A controlled-Z gate reverses the sign of the two-qubit state 11 and leaves 00, 01 and 10 alone. In a neural-network description of the quantum state, one extra hidden unit does this exactly, provided that its three parameters, a bias and two weights, have the right imaginary values. Suppose that all three are off by the same real number $\varepsilon$. The inputs 01, 10 and 11 then still agree with one another, apart from the intended sign, but 00 drifts away from them. The curves, evaluated from the exact formula for the unit, show how far.

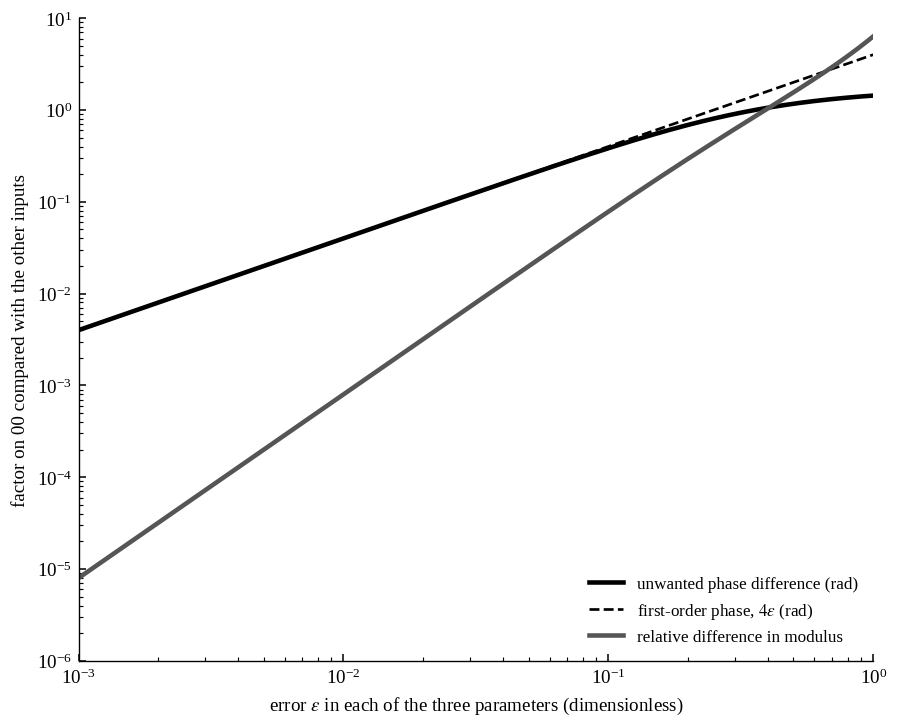

Both axes are logarithmic. The horizontal one gives $\varepsilon$ from 0.001 to 1, and the vertical one runs from $10^{-6}$ to 10.

A solid black line shows the unwanted phase of 00 relative to the other inputs, in radians. It starts at the left edge at 0.004 and climbs straight, one decade up for each decade across. A dashed black line, $4\varepsilon$, lies hidden beneath it until about $\varepsilon=0.1$. From there the dashed line continues straight, while the solid one bends over and ends near 1.4.

A dark grey line shows the relative difference in modulus. It starts far lower, just below $10^{-5}$, and climbs twice as steeply, two decades for each decade across. It meets the solid black line near $\varepsilon=0.4$, at a height of about 1, then crosses the dashed line too and finishes highest of the three, near 6.

**What it means.** The two effects can share an axis because a small phase of $\phi$ radians shifts an amplitude by about the fraction $\phi$ of its size. The vertical gap between the two solid lines therefore shows how many times one error exceeds the other. At the left edge the phase error is 500 times the larger. The gap then narrows by about a decade for each decade across, because the phase error is of first order in $\varepsilon$ and the modulus error of second order. Following the gap to the right sets the scale:

- **Up to $\varepsilon=0.01$:** the lines are at least a factor of 50 apart, and the grey one stays below 0.1%. For most purposes only the phase matters.
- **Around $\varepsilon=0.1$:** the gap is down to a factor of about 5, with the modulus error at about 8%. Neither is negligible.
- **Beyond about 0.4:** the lines have crossed. The modulus error is the larger, and the gate is badly spoiled in both respects.

The phase therefore decides how accurate the parameters must be. To keep it below 0.01 rad, follow the solid black line up to that height: it gets there at $\varepsilon=0.0025$. Directly below that point, the grey line is only at $5\times10^{-5}$.

This ranking belongs to real errors. Equal imaginary errors would change the moduli already at first order.